# Logarithmic self-stopping in a graded SiGe layer

A SiGe layer whose Ge fraction falls towards silicon is etched from its Ge-rich side. The etchant removes Ge-rich alloy faster than Ge-poor alloy, so the front slows as it advances. This guide derives the depth reached after a given time. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

Depth $z$ is measured from the Ge-rich edge of the grade, positive towards the silicon. The grade occupies $0\le z\le w$. Time $t$ starts when the front is at $z=0$.

1. **Planar front.** The etched surface is flat and moves along $z$, so one function $z(t)$ describes it.
2. **Local, steady kinetics.** The speed of the front depends on the Ge fraction $x$ at the surface and on nothing else. Bath composition and temperature are constant, and neither transport in the liquid nor a growing surface film changes the rate.
3. **Exponential composition dependence.** Over the range of $x$ in the grade,
$$r(x)=r_*\,e^{bx},\qquad r_*>0,\; b>0 .$$
The number $b$ is dimensionless because $x$ is an atomic fraction. The constant $r_*$ is the value of this law at $x=0$.
4. **Linear grade.** The fraction falls by a total of $X$ across the width $w$:
$$x(z)=x_0-X\,\frac{z}{w},\qquad 0<X\le x_0\le 1 .$$
If the grade ends in pure silicon, then $X=x_0$.

The rate at the Ge-rich edge is called $v_0$. Setting $x=x_0$ in premise 3 gives $v_0=r_*e^{bx_0}$.

## Step 1: from composition to depth

**Predict:** the composition falls linearly with depth. Does the etch rate also fall linearly?

Insert the linear grade into the exponential law:
$$r\big(x(z)\big)=r_*\,e^{b x_0-bXz/w}=\big(r_*e^{bx_0}\big)\,e^{-bXz/w}=v_0\,e^{-bXz/w}.$$
The rate falls exponentially, because a linear change in the exponent multiplies the rate by the same factor over each equal increment of depth.

The combination in the exponent defines a length, and dividing that length by $v_0$ defines a time:
$$\ell=\frac{w}{bX},\qquad \tau=\frac{\ell}{v_0}=\frac{w}{bXv_0}.$$
Over a depth $\ell$ the rate falls by a factor $e$. The time $\tau$ is what the front would need to travel $\ell$ at the constant speed $v_0$.

By premises 1 and 2, the speed of the front is the local etch rate:
$$\frac{dz}{dt}=v_0\,e^{-z/\ell},\qquad z(0)=0. \tag{1}$$

## Step 2: separate and integrate

**Predict:** the right side of (1) contains $z$ but not $t$. What rearrangement lets each side be integrated on its own?

The rate is positive at every depth in the grade, so division by it is allowed. Multiplying (1) by $e^{z/\ell}/v_0$ gives
$$\frac{e^{z/\ell}}{v_0}\,\frac{dz}{dt}=1 .$$
Integrate from time $0$ to time $t$. On the left, the substitution from time to depth changes the limits to $0$ and $z$:
$$\int_0^{z}\frac{e^{z'/\ell}}{v_0}\,dz'=\int_0^t dt' .$$
The antiderivative of $e^{z'/\ell}$ is $\ell e^{z'/\ell}$, so
$$\frac{\ell}{v_0}\left(e^{z/\ell}-1\right)=t,\qquad\text{that is}\qquad \tau\left(e^{z/\ell}-1\right)=t. \tag{2}$$
Equation (2) gives the time needed to reach a chosen depth.

## Step 3: solve for the depth

**Predict:** which function will undo the exponential, and what will its argument be at $t=0$?

Divide (2) by $\tau$ and add 1:
$$e^{z/\ell}=1+\frac{t}{\tau}.$$
The right side is at least 1, so its logarithm exists and is not negative. Taking it and multiplying by $\ell$ gives
$$\boxed{\,z(t)=\ell\ln\!\left(1+\frac{t}{\tau}\right)=\frac{w}{bX}\,\ln\!\left(1+\frac{bXv_0t}{w}\right)\,} \tag{3}$$
At $t=0$ the argument is 1 and the depth is zero, as required.

To verify the differential equation as well, differentiate (3):
$$\frac{dz}{dt}=\frac{\ell}{\tau}\,\frac{1}{1+t/\tau}=\frac{v_0}{1+t/\tau}. \tag{4}$$
Since $1+t/\tau=e^{z/\ell}$, this equals $v_0e^{-z/\ell}$, which is the right side of (1).

## Step 4: does the front stop?

**Predict:** the logarithm grows without bound. Does the front come to rest inside the grade, or does it reach the far edge?

Set $z=w$ in (2). Because $w/\ell=bX$, the crossing time is
$$t_w=\tau\left(e^{bX}-1\right)=\frac{w}{bXv_0}\left(e^{bX}-1\right). \tag{5}$$
This time is finite. "Self-stopping" therefore means progressive slowing, not arrest. Equation (3) holds for $0\le t\le t_w$.

At the far edge the rate has dropped to
$$v_w=v_0e^{-bX}.$$
If uniform material of fraction $x_0-X$ lies beyond the grade and obeys the same rate law, the front continues there at the constant speed $v_w$:
$$z(t)=w+v_0e^{-bX}(t-t_w),\qquad t\ge t_w .$$

A layer of the same width with uniform fraction $x_0$ would be crossed in $w/v_0$. Dividing (5) by this time gives the delay factor of the grade:
$$\frac{t_w}{w/v_0}=\frac{e^{bX}-1}{bX}.$$
The power series of the exponential turns this into $1+bX/2+(bX)^2/6+\dots$. Every term is positive, so the factor exceeds 1 and increases with $bX$.

## Step 5: read the two regimes

**Predict:** what should (3) become if the etchant does not distinguish between compositions?

Let $b\to0$ at fixed $t$. Then $u=t/\tau=bXv_0t/w$ tends to zero, and $\ln(1+u)=u-u^2/2+\dots$ gives
$$z\to\ell\,\frac{t}{\tau}=v_0t .$$
This is etching at constant speed. The same expansion applies at finite $b$ when $t\ll\tau$, so the front starts out linearly in time.

For $t>0$, factor $t/\tau$ out of the logarithm's argument:
$$z=\ell\ln\frac{t}{\tau}+\ell\ln\!\left(1+\frac{\tau}{t}\right).$$
The second term is smaller than $\ell\tau/t$, because $\ln(1+u)<u$ for $u>0$. When $t\gg\tau$, the depth therefore follows the logarithm of time. Within the grade $t/\tau$ cannot exceed $e^{bX}-1$, so this regime requires $e^{bX}\gg1$.

**Predict:** if the etch time is multiplied by $k>1$, is the depth multiplied by $k$?

Subtract the two depths given by (3), with both times inside the grade:
$$z(kt)-z(t)=\ell\ln\frac{\tau+kt}{\tau+t}<\ell\ln k. \tag{6}$$
The inequality follows from $\tau+kt<k\tau+kt$. A longer etch adds a bounded increment of depth, and the bound does not depend on the starting time $t$.

## Step 6: what happens to an uneven start?

Consider two wide regions, A and B. In region A the grade is exposed at the outset. In region B it is covered by an extra thickness $d$ of uniform alloy with fraction $x_0$. Each region is assumed to etch along $z$ without influence from the other.

**Predict:** the surfaces start with a step of height $d$ between them. Will the grade enlarge the step or reduce it?

The extra alloy is removed at speed $v_0$, so region A enters the grade earlier by $\delta=d/v_0$. Count $t$ from the moment when region B enters. Region A has then been in the grade for $t+\delta$, and (3) gives the step
$$\Delta z=\ell\ln\frac{1+(t+\delta)/\tau}{1+t/\tau}=\ell\ln\!\left(1+\frac{\delta}{\tau+t}\right).$$
Multiply the numerator and denominator of the fraction by $v_0$, using $v_0\delta=d$ and $v_0\tau=\ell$:
$$\Delta z=\ell\ln\!\left(1+\frac{d}{\ell+v_0t}\right),\qquad t\ge0,\quad t+\delta\le t_w. \tag{7}$$
The denominator grows with time, so the step shrinks. Applying $\ln(1+u)<u$ once more gives
$$\Delta z<\frac{d}{1+t/\tau}.$$
The grade reduces the initial step by more than the factor $1+t/\tau$, which is also the factor by which the front in region B has slowed.

## Numerical illustration: a graded buffer in HF–H₂O₂–acetic acid

A model SiGe buffer of width $w=$ 1000 nm is exposed to an HF–H₂O₂–acetic acid bath. Its Ge fraction falls from $x_0=$ 0.3 to zero, so $X=$ 0.3. The bath enters the model through two assumed parameters: $b=$ 20 and $v_0=$ 2 nm/s. The results below belong to this model.

**Predict:** at the constant speed $v_0$, the front would cross the buffer in 500 s. How deep will it be after 600 s when the grade is taken into account?

First find the exponent and the two scales:

- $bX=$ 6
- $\ell=w/(bX)=$ 167 nm
- $\tau=\ell/v_0=$ 83.3 s

At 600 s the argument of the logarithm is $1+t/\tau=$ 8.20. Its logarithm is 2.10, and multiplication by $\ell$ gives a depth of 351 nm. The front is still inside the buffer.

Equations (3) and (4) give the depth and speed at three times:

| Time (s) | Depth (nm) | Speed (nm/s) |
|---:|---:|---:|
| 60 | 90.4 | 1.16 |
| 600 | 351 | 0.244 |
| 6000 | 715 | 0.0274 |

Each row multiplies the time by ten. By (6), each such increase adds less than $\ell\ln 10=$ 384 nm of depth.

Equation (5) gives a crossing time of 3.35 × 10⁴ s, which is 67.1 times the crossing time at constant speed $v_0$. At the silicon edge the speed is 0.00496 nm/s.

How much longer does the front take to reach a given depth in the graded buffer than in a uniform layer of fraction $x_0$? The plot shows the time from (2) for $w=$ 1000 nm, $X=$ 0.3, $b=$ 20 and $v_0=$ 2 nm/s, together with the time $z/v_0$ for the uniform layer. The curves nearly coincide close to the Ge-rich edge and then separate; deeper in, the graded curve is almost straight on the logarithmic time axis, so each equal increment of depth multiplies the time by nearly the same factor, yet the far edge is reached in a finite time.

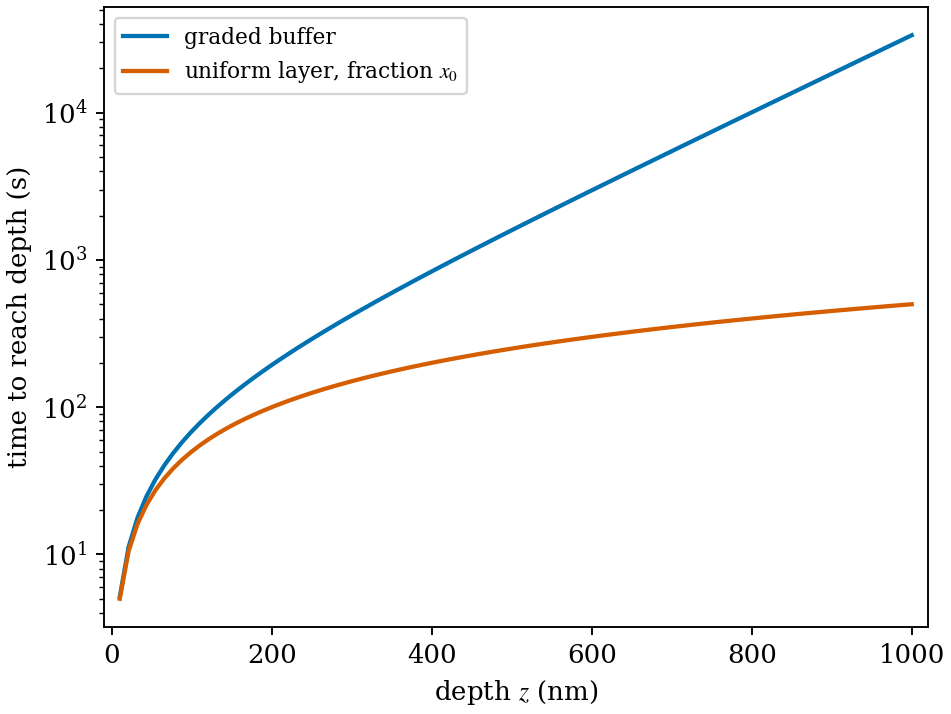

Finally, let region B start with an extra 50 nm of uniform alloy. When region B has spent 600 s in the grade, (7) gives a remaining step of 5.99 nm. The graded buffer has slowed the front and flattened the initial step.